Dear colleague,

The liner that protects your copper also takes up part of the air gap. The problem below asks how much sidewall coupling this costs, and how thin the liner must be to meet a permittivity target.

## Problem

Two long parallel Cu lines face each other across an edge-to-edge spacing $s=$ 40 nm. Their facing sidewalls have height $H=$ 80 nm. An air gap covers the fraction $f=$ 0.8 of this height. In the gap zone each sidewall carries a SiCN liner of thickness $u=$ 4 nm, with air between the liners. In the rest of the height a dielectric of relative permittivity $k$ fills the whole spacing, without a liner.

The permittivities are assumed model parameters: $k=$ 3.0 for the dielectric and $k_l=$ 5.0 for the liner. Air has relative permittivity 1.

1. Find the parallel-tube estimate $k_\text{eff}$ of the sidewall permittivity and the coupling capacitance per length.
2. Bracket the sidewall permittivity of the model between a lower and an upper bound.
3. The target is a sidewall permittivity of at most $k_t=$ 1.5. Which liner thicknesses meet it, and which miss it?

**Premises.** The lines are equipotentials, and nothing varies along their length. The dielectrics are linear, isotropic and free of charge. Sidewall coupling means the capacitance of the rectangle $0<x<s$, $0<y<H$ between the facing walls, with no electric flux through its top and bottom. If $C'$ is this capacitance per length, the sidewall permittivity is defined by

$$k_*=\frac{C's}{\varepsilon_0H}.$$

## Solution

### 1. The parallel-tube estimate

Let the flux run straight from wall to wall, in horizontal tubes. In the gap zone a tube crosses liner, air and liner. With no free charge at the interfaces, the displacement $D$ is the same in all three layers. The field is $D/\varepsilon_0$ in air and $D/(\varepsilon_0k_l)$ in the liners, so the voltage between the lines is

$$V=\frac{D}{\varepsilon_0}\left(s-2u+\frac{2u}{k_l}\right).$$

The bracket is the width of air that would give the same capacitance per area. Here it is 33.6 nm. Writing $D=\varepsilon_0k_gV/s$ defines the permittivity of the gap zone:

$$k_g=\frac{1}{1-\dfrac{2u}{s}+\dfrac{2u}{s\,k_l}}.$$

With $2u/s=$ 0.200, this gives $k_g=$ 1.190.

The two zones lie side by side between the same equipotentials, so their capacitances add:

$$C'_\text{tube}=\frac{\varepsilon_0fHk_g}{s}+\frac{\varepsilon_0(1-f)Hk}{s}.$$

Dividing by $\varepsilon_0H/s$ gives

$$\boxed{k_\text{eff}=(1-f)k+\frac{f}{1-\dfrac{2u}{s}+\dfrac{2u}{s\,k_l}}}$$

The dielectric zone contributes 0.600 and the gap zone 0.952, so $k_\text{eff}=$ 1.552. The capacitance per length is

$$C'_\text{tube}=\varepsilon_0k_\text{eff}\frac{H}{s}.$$

The lengths $H$ and $s$ cancel in units, and $\varepsilon_0$ supplies farads per metre. The result is 27.5 pF/m.

### 2. What the estimate bounds

The tube field does not satisfy all the field equations. Where air meets the dielectric at the end of the gap, the tangential field must be continuous. The tubes instead give $k_gV/s$ in the air and $V/s$ in the dielectric, and these differ when $u>0$ and $k_l>1$. Two variational theorems turn this defect into a bound.

**Lower bound.** Thomson's theorem fixes the charge per length $Q'$. Among all divergence-free displacement fields that carry this flux from wall to wall, with none through the top or bottom, the true field has the least energy, $Q'^2/(2C')$. Send a fraction $b$ of the flux through the gap zone and the rest through the dielectric, each in uniform horizontal tubes. The energy per length is

$$W'=\frac{Q'^2s}{2\varepsilon_0H}\left[\frac{b^2}{fk_g}+\frac{(1-b)^2}{(1-f)k}\right].$$

It is least at $b=fk_g/k_\text{eff}$, where the square bracket equals $1/k_\text{eff}$. Since the true energy cannot exceed this value, $k_*\ge k_\text{eff}$. The tube estimate is a lower bound.

**Upper bound.** Dirichlet's principle fixes the voltage $V$. Among all continuous potentials with the prescribed values on the two walls, the true one has the least energy, $C'V^2/2$. Take a potential that depends on $x$ alone. It sees the permittivity averaged over the height, which is

$$A=fk_l+(1-f)k$$

in the two slabs of thickness $u$ next to the walls, and

$$B=f+(1-f)k$$

in the slab between them. Let a fraction $a$ of the voltage drop across the two outer slabs, half in each, with a uniform field in every slab. With $w=2u/s$, the energy per length is

$$W'=\frac{\varepsilon_0HV^2}{2s}\left[\frac{Aa^2}{w}+\frac{B(1-a)^2}{1-w}\right].$$

Setting the derivative with respect to $a$ to zero gives $Aa/w=B(1-a)/(1-w)$. The least value of the square bracket is then

$$k_\text{up}=\frac{1}{\dfrac{w}{A}+\dfrac{1-w}{B}},$$

and therefore

$$k_\text{eff}\le k_*\le k_\text{up}.$$

For your geometry $A=$ 4.60 and $B=$ 1.40, so $k_\text{up}=$ 1.626. The results are:

| Quantity | Lower bound | Upper bound |
|---|---:|---:|
| Sidewall permittivity $k_*$ | 1.552 | 1.626 |
| Capacitance per length $C'$ (pF/m) | 27.5 | 28.8 |

The upper bound exceeds the lower one by 4.8 %.

Without a liner, $u=0$ and both bounds equal $B$. The unlined gap therefore has $k_*=B=$ 1.40. The liner raises this by at least 0.152 and at most 0.226.

### 3. Liner thickness for the target

Each bound answers a different question. If the lower bound exceeds $k_t$, the target is missed. If the upper bound does not exceed $k_t$, the target is met.

**Thicknesses that miss.** Since $k_l>1$, $k_\text{eff}$ rises with $u$. Setting $k_\text{eff}=k_t$ gives

$$1-\frac{2u}{s}\left(1-\frac{1}{k_l}\right)=\frac{f}{k_t-(1-f)k},$$

and hence the thickness

$$u_\text{miss}=\frac{s}{2}\,\frac{1-\dfrac{f}{k_t-(1-f)k}}{1-\dfrac{1}{k_l}}.$$

The fractions are dimensionless and $s$ supplies the length: $u_\text{miss}=$ 2.78 nm.

**Thicknesses that meet.** The upper bound can be written as

$$\frac{1}{k_\text{up}}=\frac{1}{B}-\frac{2u}{s}\left(\frac{1}{B}-\frac{1}{A}\right).$$

Because $A-B=f(k_l-1)>0$, $k_\text{up}$ also rises with $u$. Setting $k_\text{up}=k_t$ gives

$$u_\text{meet}=\frac{s}{2}\,\frac{\dfrac{1}{B}-\dfrac{1}{k_t}}{\dfrac{1}{B}-\dfrac{1}{A}},$$

which is 1.92 nm.

The decision for each side of the gap is:

- **$u\le u_\text{meet}$:** the target is met.
- **$u_\text{meet}<u\le u_\text{miss}$:** these two bounds do not decide.
- **$u>u_\text{miss}$:** the target is missed.

Your 4 nm liner falls in the last group. Within this model, with the assumed permittivities, it has to be thinned by at least 1.22 nm per side before the target can be reached. Thinning it by 2.08 nm per side is sufficient.

The lower bound $k_\text{eff}$ and the upper bound $k_\text{up}$ are compared with the target $k_t=$ 1.5 as the liner thickness $u$ varies, with $s=$ 40 nm, $f=$ 0.8, $k=$ 3.0 and $k_l=$ 5.0 held fixed. The upper bound reaches the target first, at $u_\text{meet}$, and the lower bound follows at $u_\text{miss}$. Between these two thicknesses the target lies between the curves, so the bounds leave the decision open.

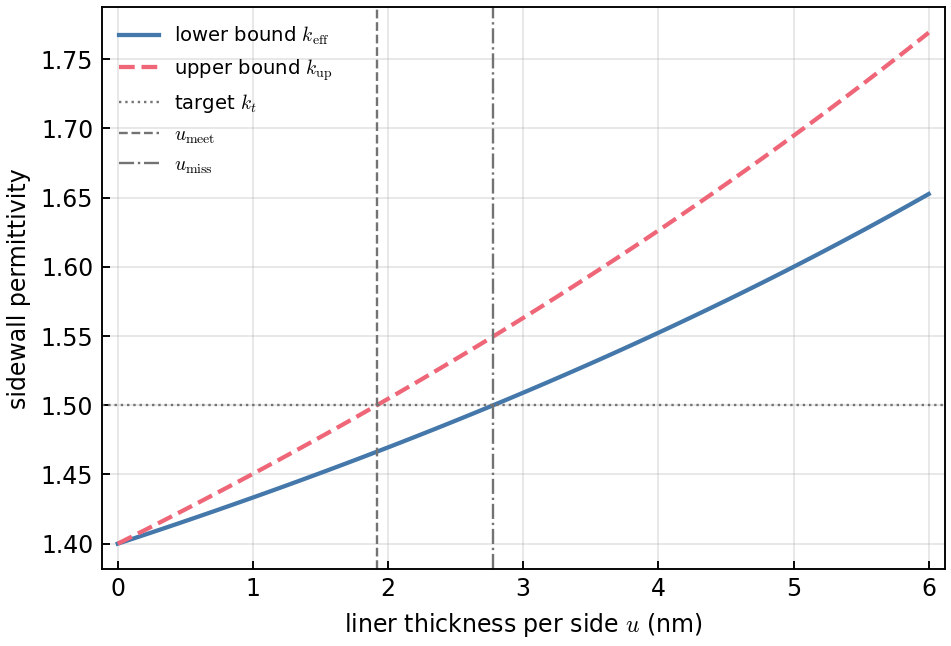

